\section*{Wigner rotation and Thomas precession}

Two boosts along non-collinear directions do not combine into a boost. This guide derives the rotation left over, turns it into a precession rate, and applies the rate to one turn around a storage ring. At each \emph{Predict} prompt, cover the lines below it and commit to an answer before reading on.

\subsection*{1. Premises and conventions}

Spacetime is flat. An event $(ct,\boldsymbol{x})$ is written as the Hermitian matrix
\begin{equation}
X = ct\,\mathbb{1} + \boldsymbol{x}\cdot\boldsymbol{\sigma},\qquad \det X = c^2t^2-\boldsymbol{x}^2 ,
\label{eq:X}
\end{equation}
where $\boldsymbol{\sigma}$ are the Pauli matrices. For every complex $2\times2$ matrix $M$ with $\det M=1$, the map $X\to MXM^\dagger$ keeps $X$ Hermitian and preserves $\det X$, so it is a Lorentz transformation. Transformations are active, and in a product the right-hand factor acts first. Two families are needed:
\begin{align}
B(\boldsymbol{p},a) &= e^{a\,\boldsymbol{p}\cdot\boldsymbol{\sigma}/2} = \cosh\tfrac a2+\boldsymbol{p}\cdot\boldsymbol{\sigma}\,\sinh\tfrac a2 , \label{eq:B}\\
U(\boldsymbol{k},\delta) &= e^{-i\delta\,\boldsymbol{k}\cdot\boldsymbol{\sigma}/2} = \cos\tfrac\delta2-i\,\boldsymbol{k}\cdot\boldsymbol{\sigma}\,\sin\tfrac\delta2 . \label{eq:U}
\end{align}
Here $\boldsymbol{p}$ and $\boldsymbol{k}$ are unit vectors. The closed forms follow from $(\boldsymbol{p}\cdot\boldsymbol{\sigma})^2=\mathbb{1}$.

\textbf{Predict.} What does $B(\boldsymbol{p},a)$ do to a particle at rest, and to a vector perpendicular to $\boldsymbol{p}$?

For a particle at rest at the origin, $X=ct\,\mathbb{1}$, and
\begin{equation}
BXB^\dagger = ct\,B^2 = ct\,(\cosh a+\boldsymbol{p}\cdot\boldsymbol{\sigma}\sinh a).
\end{equation}
The particle now moves along $\boldsymbol{p}$ with speed $v=c\tanh a$, so $a$ is the rapidity and $\gamma=\cosh a$. If $\boldsymbol{e}\perp\boldsymbol{p}$, then $\boldsymbol{e}\cdot\boldsymbol{\sigma}$ anticommutes with $\boldsymbol{p}\cdot\boldsymbol{\sigma}$. Hence $B\,(\boldsymbol{e}\cdot\boldsymbol{\sigma})\,B=(\boldsymbol{e}\cdot\boldsymbol{\sigma})B^{-1}B=\boldsymbol{e}\cdot\boldsymbol{\sigma}$, and perpendicular components are unchanged.

For small $\delta$, the matrix $U$ changes $\boldsymbol{x}\cdot\boldsymbol{\sigma}$ by $-\tfrac{i\delta}{2}[\boldsymbol{k}\cdot\boldsymbol{\sigma},\boldsymbol{x}\cdot\boldsymbol{\sigma}]=\delta\,(\boldsymbol{k}\times\boldsymbol{x})\cdot\boldsymbol{\sigma}$. It is therefore the right-handed rotation about $\boldsymbol{k}$ by $\delta$.

\subsection*{2. Why a boost times a rotation?}

Let $M$ be a product of boosts, so that $\det M=1$. The matrix $MM^\dagger$ is Hermitian and positive with determinant 1. Its positive square root $H$ has eigenvalues $e^{\pm c'/2}$ with $c'\ge0$, so $H=B(\boldsymbol{m},c')$ for some unit vector $\boldsymbol{m}$. The remaining factor $U=H^{-1}M$ obeys
\begin{equation}
UU^\dagger = H^{-1}MM^\dagger H^{-1}=\mathbb{1},\qquad \det U=1 ,
\end{equation}
and is a rotation. Thus $M=B(\boldsymbol{m},c')\,U$. The factors are unique, because any such factorisation gives $MM^\dagger=B^2$, and a positive matrix has one positive square root.

\textbf{Predict.} If the rotation is written on the left of the boost instead, does its angle change?

It does not. Since $BU=U(U^\dagger BU)$ and $U^\dagger BU$ is again a boost, the same $U$ appears in both orders.

\subsection*{3. The finite Wigner angle}

Take $M=B(\boldsymbol{p},a)B(\boldsymbol{q},b)$ with $a,b>0$ and an angle $\theta$ between $\boldsymbol{p}$ and $\boldsymbol{q}$, where $0<\theta<\pi$. Abbreviate $C_a=\cosh\frac a2$, $S_a=\sinh\frac a2$, and likewise for $b$ and $c'$.

\textbf{Predict.} Which term of the product cannot belong to a pure boost?

The identity $(\boldsymbol{p}\cdot\boldsymbol{\sigma})(\boldsymbol{q}\cdot\boldsymbol{\sigma})=\boldsymbol{p}\cdot\boldsymbol{q}+i(\boldsymbol{p}\times\boldsymbol{q})\cdot\boldsymbol{\sigma}$ gives
\begin{equation}
\begin{aligned}
M={}&C_aC_b+\cos\theta\,S_aS_b
+(S_aC_b\,\boldsymbol{p}+C_aS_b\,\boldsymbol{q})\cdot\boldsymbol{\sigma}\\
&+i\,S_aS_b\,(\boldsymbol{p}\times\boldsymbol{q})\cdot\boldsymbol{\sigma}.
\end{aligned}
\label{eq:M}
\end{equation}
The last term is anti-Hermitian, whereas a boost matrix is Hermitian. Now expand the factorised form with the same identity:
\begin{equation}
\begin{aligned}
B(\boldsymbol{m},c')U(\boldsymbol{k},\delta)={}&C_{c'}\cos\tfrac\delta2-i\,S_{c'}\sin\tfrac\delta2\;\boldsymbol{m}\cdot\boldsymbol{k}\\
&+S_{c'}\left(\cos\tfrac\delta2\,\boldsymbol{m}+\sin\tfrac\delta2\,\boldsymbol{m}\times\boldsymbol{k}\right)\cdot\boldsymbol{\sigma}\\
&-i\,C_{c'}\sin\tfrac\delta2\;\boldsymbol{k}\cdot\boldsymbol{\sigma}.
\end{aligned}
\label{eq:BU}
\end{equation}
The matrices $\mathbb{1},\sigma_x,\sigma_y,\sigma_z$ are linearly independent over the complex numbers, so coefficients can be matched, real and imaginary parts separately. The real scalar part and the imaginary vector part give
\begin{align}
C_{c'}\cos\tfrac\delta2 &= C_aC_b+\cos\theta\,S_aS_b, \label{eq:cos}\\
C_{c'}\sin\tfrac\delta2\;\boldsymbol{k} &= -S_aS_b\,\boldsymbol{p}\times\boldsymbol{q}. \label{eq:sin}
\end{align}
Choose $\boldsymbol{k}$ along $\boldsymbol{q}\times\boldsymbol{p}$, whose length is $\sin\theta$. Dividing the second relation by the first yields
\begin{equation}
\boxed{\;\tan\frac\delta2=\frac{\sin\theta\,\sinh\frac a2\sinh\frac b2}{\cosh\frac a2\cosh\frac b2+\cos\theta\,\sinh\frac a2\sinh\frac b2}\;}
\label{eq:wigner}
\end{equation}
The denominator is positive because $C_aC_b>S_aS_b$, so $0<\delta<\pi$. Squaring and adding \eqref{eq:cos} and \eqref{eq:sin}, then using $\cosh c'=2C_{c'}^2-1$, gives the rapidity of the combined boost:
\begin{equation}
\cosh c'=\cosh a\cosh b+\cos\theta\,\sinh a\sinh b .
\end{equation}

The plot below shows the Wigner angle $\delta$ against the angle $\theta$ between two boosts of equal rapidity, for $a=b=1$, 2 and 4. The rotation vanishes when the boosts are collinear and is largest at an obtuse angle. With rising rapidity this maximum grows and moves towards opposite boost directions.

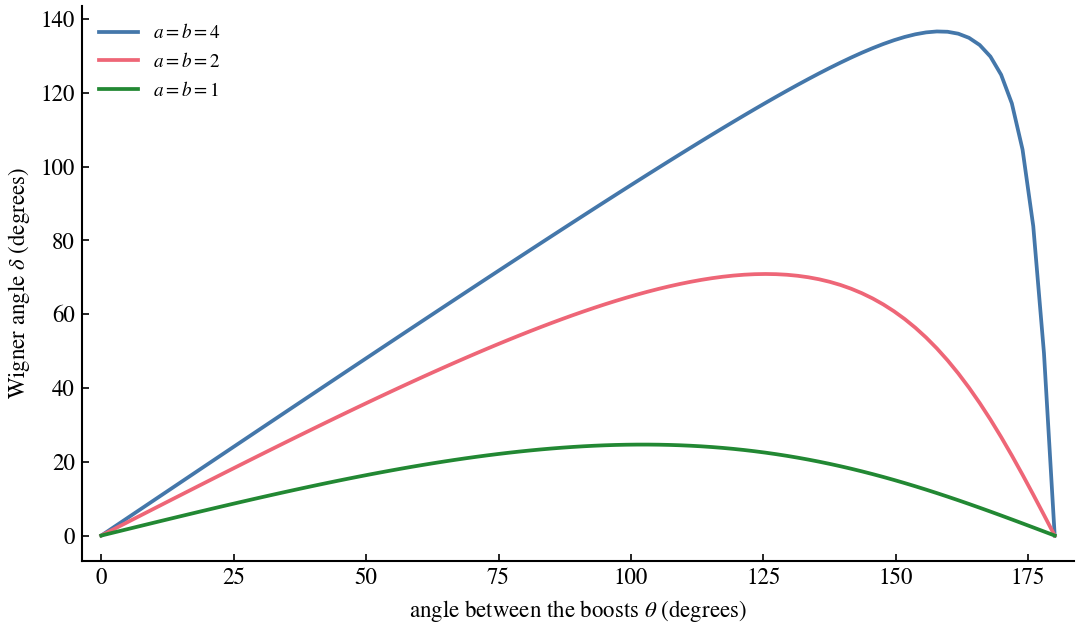

\subsection*{4. Carrying a spin along a curved path}

Now let a particle have lab velocity $\boldsymbol{v}(t)\neq0$ and acceleration $\boldsymbol{a}=d\boldsymbol{v}/dt$. Let $\Lambda(t)$ be the matrix that converts components in the particle's own frame into lab components. Its spin has constant components in that frame. The premise of zero torque is that successive own frames differ by a pure boost:
\begin{equation}
\Lambda(t+dt)=\Lambda(t)\,B(\boldsymbol{q}',d\eta).
\label{eq:transport}
\end{equation}
Split $\Lambda=B(\boldsymbol{v})\,U$, where $B(\boldsymbol{v})$ is the boost from rest to $\boldsymbol{v}$. The factor $U(t)$ then gives the spin's orientation relative to axes obtained from the lab axes by a pure boost. These boosted axes are the reference for the rate $\boldsymbol{\omega}_T$ below.

\textbf{Predict.} How can the small boost in \eqref{eq:transport} be moved to the left of $U(t)$?

Conjugation by a rotation rotates the boost direction: $U B(\boldsymbol{q}',d\eta)U^\dagger=B(\boldsymbol{q},d\eta)$, with $\boldsymbol{q}$ the rotated $\boldsymbol{q}'$. Therefore
\begin{equation}
B(\boldsymbol{v})\,B(\boldsymbol{q},d\eta)=B(\boldsymbol{v}+d\boldsymbol{v})\;U(t+dt)\,U(t)^{-1}.
\label{eq:step}
\end{equation}
This is the problem of Section 3. The change of spin orientation is the Wigner rotation for $\boldsymbol{p}=\boldsymbol{v}/v$, $\cosh a=\gamma$ and $b=d\eta$. To first order in $d\eta$, \eqref{eq:wigner} becomes
\begin{equation}
d\delta=\tanh\tfrac a2\,\sin\theta\,d\eta,
\qquad\text{or}\qquad
d\boldsymbol{\delta}=\tanh\tfrac a2\;d\eta\,\boldsymbol{q}\times\boldsymbol{p}.
\label{eq:small}
\end{equation}

\subsection*{5. From rapidity to lab acceleration}

The cross product in \eqref{eq:small} keeps the part of $d\eta\,\boldsymbol{q}$ perpendicular to $\boldsymbol{v}$.

\textbf{Predict.} Is that part equal to $d\boldsymbol{v}_\perp/c$, or does a factor $\gamma$ enter?

After the small boost, the four-velocity in the boosted axes is $(c,\;c\,d\eta\,\boldsymbol{q})$ to first order. The boost $B(\boldsymbol{v})$ leaves its perpendicular part unchanged. In the lab, the spatial four-velocity is $\gamma\boldsymbol{v}$. Its perpendicular increment is $\gamma\,d\boldsymbol{v}_\perp$, because the perpendicular part of $\boldsymbol{v}$ vanishes at the start of the step and $d\gamma$ multiplies zero. Thus
\begin{equation}
d\eta\,\boldsymbol{q}_\perp=\frac{\gamma}{c}\,d\boldsymbol{v}_\perp .
\end{equation}
The half-angle factor is
\begin{equation}
\tanh\frac a2=\frac{\sinh a}{\cosh a+1}=\frac{\gamma}{\gamma+1}\,\frac vc .
\end{equation}
Insert both into \eqref{eq:small}, use $v\boldsymbol{p}=\boldsymbol{v}$ and divide by $dt$:
\begin{equation}
\boxed{\;\boldsymbol{\omega}_T=\frac{\gamma^2}{\gamma+1}\,\frac{\boldsymbol{a}\times\boldsymbol{v}}{c^2}\;}
\label{eq:thomas}
\end{equation}
This is the Thomas precession rate per unit lab time. As $\gamma\to1$ the prefactor tends to $\tfrac12$.

\subsection*{6. One circular orbit}

Let the particle circle at constant speed with angular velocity $\boldsymbol{\Omega}$ perpendicular to the orbital plane, so that $\boldsymbol{a}=\boldsymbol{\Omega}\times\boldsymbol{v}$.

\textbf{Predict.} Does the spin turn with the orbit or against it?

The double cross product is $(\boldsymbol{\Omega}\times\boldsymbol{v})\times\boldsymbol{v}=-v^2\boldsymbol{\Omega}$, since $\boldsymbol{\Omega}\cdot\boldsymbol{v}=0$. With $\gamma^2v^2/c^2=\gamma^2-1=(\gamma-1)(\gamma+1)$,
\begin{equation}
\boldsymbol{\omega}_T=-(\gamma-1)\,\boldsymbol{\Omega}.
\label{eq:circle}
\end{equation}
The spin turns against the orbit. An orbit lasts $2\pi/\Omega$, so the accumulated angle has magnitude
\begin{equation}
\boxed{\;\Delta=2\pi(\gamma-1)\;}
\label{eq:orbit}
\end{equation}
After a full orbit $\boldsymbol{v}$ has returned to its initial value, and so has $B(\boldsymbol{v})$. The initial and final orientations are thus compared in the same frame. Relative to the direction of motion, which itself turns at $+\boldsymbol{\Omega}$, the spin turns at $-\gamma\boldsymbol{\Omega}$.

\subsection*{7. A check by direct differentiation}

Let $\varphi$ be the orbital angle, let $\boldsymbol{p}(\varphi)$ be the direction of motion, and let the orbit normal be $z$. Result \eqref{eq:circle} claims that
\begin{equation}
\Lambda(\varphi)=B(\boldsymbol{p}(\varphi),a)\,U,\qquad U=e^{\,i(\gamma-1)\varphi\,\sigma_z/2}.
\end{equation}

\textbf{Predict.} What property must $\Lambda^{-1}d\Lambda/d\varphi$ have if no torque acts?

By \eqref{eq:transport} it must be a boost generator, hence Hermitian. Write $\boldsymbol{p}'=d\boldsymbol{p}/d\varphi$, a unit vector with $\boldsymbol{p}\times\boldsymbol{p}'=\hat{\boldsymbol{z}}$. Then
\begin{equation}
B^{-1}\frac{dB}{d\varphi}=(C_a-S_a\,\boldsymbol{p}\cdot\boldsymbol{\sigma})\,S_a\,\boldsymbol{p}'\cdot\boldsymbol{\sigma}
=C_aS_a\,\boldsymbol{p}'\cdot\boldsymbol{\sigma}-i\,S_a^2\,\sigma_z ,
\end{equation}
and, because $U$ commutes with $\sigma_z$,
\begin{equation}
\Lambda^{-1}\frac{d\Lambda}{d\varphi}=C_aS_a\,U^\dagger(\boldsymbol{p}'\cdot\boldsymbol{\sigma})U
+i\left(\frac{\gamma-1}{2}-S_a^2\right)\sigma_z .
\end{equation}
The bracket vanishes because $2\sinh^2\frac a2=\cosh a-1=\gamma-1$. The Hermitian term remains, which confirms both the size and the sign in \eqref{eq:circle}.

\subsection*{8. Numerical illustration: a muon storage ring}

A muon circulates at $\gamma=$ 29.3 on a circle whose radius is assumed to be 7~m. The zero-torque premise is kept: the numbers describe the kinematic rotation along this orbit, with the torque on the muon's magnetic moment left out.

\textbf{Predict.} Which of these depend on the radius: the precession rate, the angle per orbit, or both?

The speed is $v/c=\sqrt{1-1/\gamma^2}=$ 0.999417, and one orbit takes $2\pi r/v=$ 147~ns. With $|\boldsymbol{a}|=v^2/r$, equation \eqref{eq:thomas} gives a rate of 1.21~rad/ns. Multiplying rate by period gives
\begin{center}
$\Delta=2\pi(\gamma-1)=$ 177.8~rad, or 28.3 turns per orbit.
\end{center}
The rate depends on the assumed radius, but the angle per orbit does not, since $r$ cancels in the product. Dropping the 28 complete turns leaves a net rotation of 108~degrees against the sense of the orbit.